**Exact bias values in the optimal step for capacitance-voltage doping inversion**

**Conventions.** V > 0 is the magnitude of the reverse bias on a Schottky diode on n-type silicon, C its capacitance, A its area, ε the permittivity of the semiconductor and q the elementary charge. With g(V) = 1/C², the doping at the depletion edge is N = 2/(qεA²|g′|). The slope g′(V) is estimated by the central difference D of two readings at V + h and V − h, so h is half their separation. On the bias interval used, |g′| ≤ G and |g′′′| ≤ M, and each reading of g has an error of at most δ.

**Statement**

If the biases are exact, the slope error is at most δ/h + Mh²/6. This bound is smallest at

h₀ = (3δ/M)^(1/3), where it equals E₀ = ½(9Mδ²)^(1/3) = 3δ/(2h₀).

The assumption examined here is that the biases are exact. If each true bias may differ from its nominal value by up to η, put u = Gη/δ. The optimum becomes

h₁ = h₀(1 + u)^(1/3) = h₀(1 + u/3 − …),
E₁ = E₀(1 + u)^(2/3) = E₀(1 + 2u/3 − …).

The first corrections are therefore +u/3 in the step and +2u/3 in the error bound, relative to h₀ and E₀.

**Proof**

*Truncation.* Taylor's theorem with remainder, applied at V + h and V − h, gives

[g(V + h) − g(V − h)]/(2h) − g′(V) = (h²/12)[g′′′(ξ₁) + g′′′(ξ₂)],

with ξ₁ and ξ₂ inside the interval. The right side is at most Mh²/6 in magnitude.

*Where the assumption enters.* The two readings are g(V ± h + e±) + d±, with |d±| ≤ δ and |e±| ≤ η. Exact biases mean e± = 0, and the reading errors then contribute at most 2δ/(2h) = δ/h. Otherwise the mean value theorem gives

|g(V ± h + e±) − g(V ± h)| ≤ Gη.

Each reading is then uncertain by δ + Gη = δ(1 + u), and the slope error is at most

B(h) = δ(1 + u)/h + Mh²/6.

*Minimum.* The derivative B′(h) = −δ(1 + u)/h² + Mh/3 changes sign once, from negative to positive, at h³ = 3δ(1 + u)/M. This is h₁. Inserting it gives B(h₁) = 3δ(1 + u)/(2h₁) = E₀(1 + u)^(2/3). The binomial series for u < 1 gives the first corrections.

*Keeping the old step.* At h₀ the bound is B(h₀) = E₀(1 + 2u/3). Since (1 + u)^(2/3) = 1 + 2u/3 − u²/9 + …, the excess over E₁ begins with E₀u²/9. The bias error thus raises the bound in first order, while failing to readjust the step costs only second order.

The binomial expansion of the optimum is plotted against u, with δ, G and M held fixed: the full ratios h₁/h₀ and E₁/E₀ are shown beside their first corrections. Each straight line touches its full curve at u = 0 and lies above it for larger u. The upper line is also the exact bound for the old step h₀, and at u = 1 it exceeds the readjusted bound E₁ by only 5.0 %.

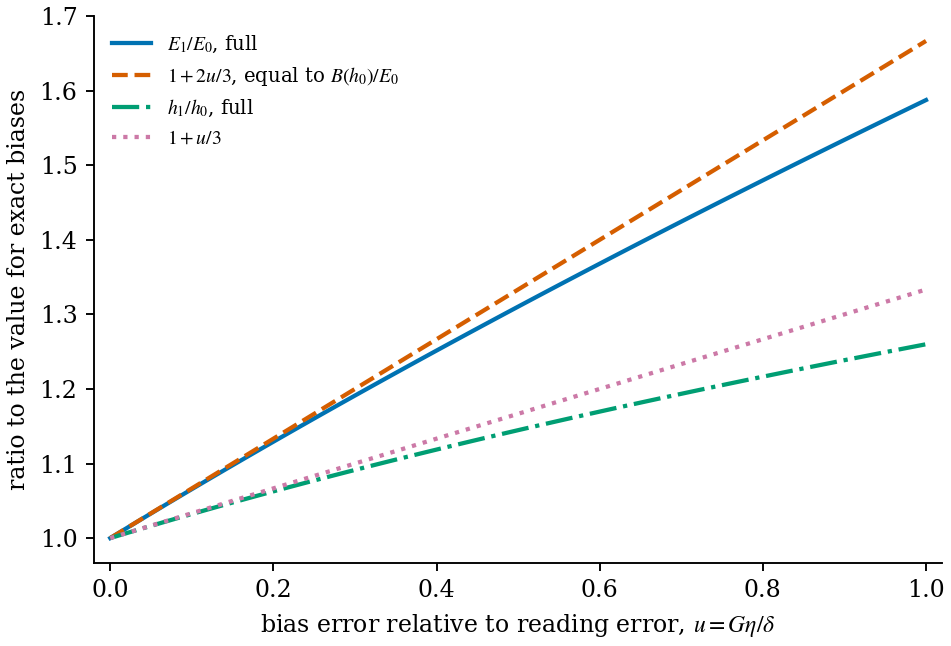

**Size in a graded silicon diode**

*Model.* The donor density at depth x is N(x) = N₀ + ax, with assumed N₀ = 10¹⁶ cm⁻³ and a = 10²⁰ cm⁻⁴. The relative permittivity is 11.7 (300 K; compiled value, Ioffe Institute). The layer is fully depleted to depth W and neutral beyond it, and its band bending is V + ψ₀ with an assumed constant ψ₀ = 0.6 V. Poisson's equation and C = εA/W then give

V + ψ₀ = (q/ε)(N₀W²/2 + aW³/3), g = W²/(εA)².

Differentiating with dW/dV = ε/(qWN), where N = N(W), yields

g′ = 2/(qεA²N),
g′′′ = [2aε/(q³A²)]·[1/(W³N⁴) + 3a/(W²N⁵)].

Both are positive and fall as W grows, so their values at the lower end of the bias interval serve as G and M.

*Errors.* The interval runs from 1 V to 3 V, and the slope is sought at 2 V. A capacitance reading is the true value times 1 + e, with |e| ≤ r and an assumed r = 0.1 %. Hence δ = g[(1 − r)⁻² − 1], with g taken at the upper end, where it is largest. The assumed bias error is η = 1 mV. The area cancels from all results below.

*Result.* The capacitance error is equivalent to a bias error δ/G = 7.30 mV, so u = 0.137.

| Quantity | Exact biases | With bias error | First correction | Full change |
|---|---|---|---|---|
| Optimal h (V) | 0.800 | 0.835 | +4.57 % | +4.37 % |
| Bound divided by g′ (%) | 1.46 | 1.60 | +9.13 % | +8.93 % |

Both stencils, including the bias error, lie inside the interval. Keeping h₀ instead of h₁ raises the bound by 0.18 %.

*Effect on the doping.* Let ρ < 1 be the slope-error bound divided by g′. The inferred doping is N multiplied by g′/D, and D ≥ g′(1 − ρ), so its relative error is at most ρ/(1 − ρ). For this model that limit rises from 1.49 % to 1.62 % when the bias error is included.

*Check.* At h₁, let the upper reading take its largest possible value and the lower reading its smallest. The model then gives a slope too large by 1.05 %, which is below the bound of 1.60 %.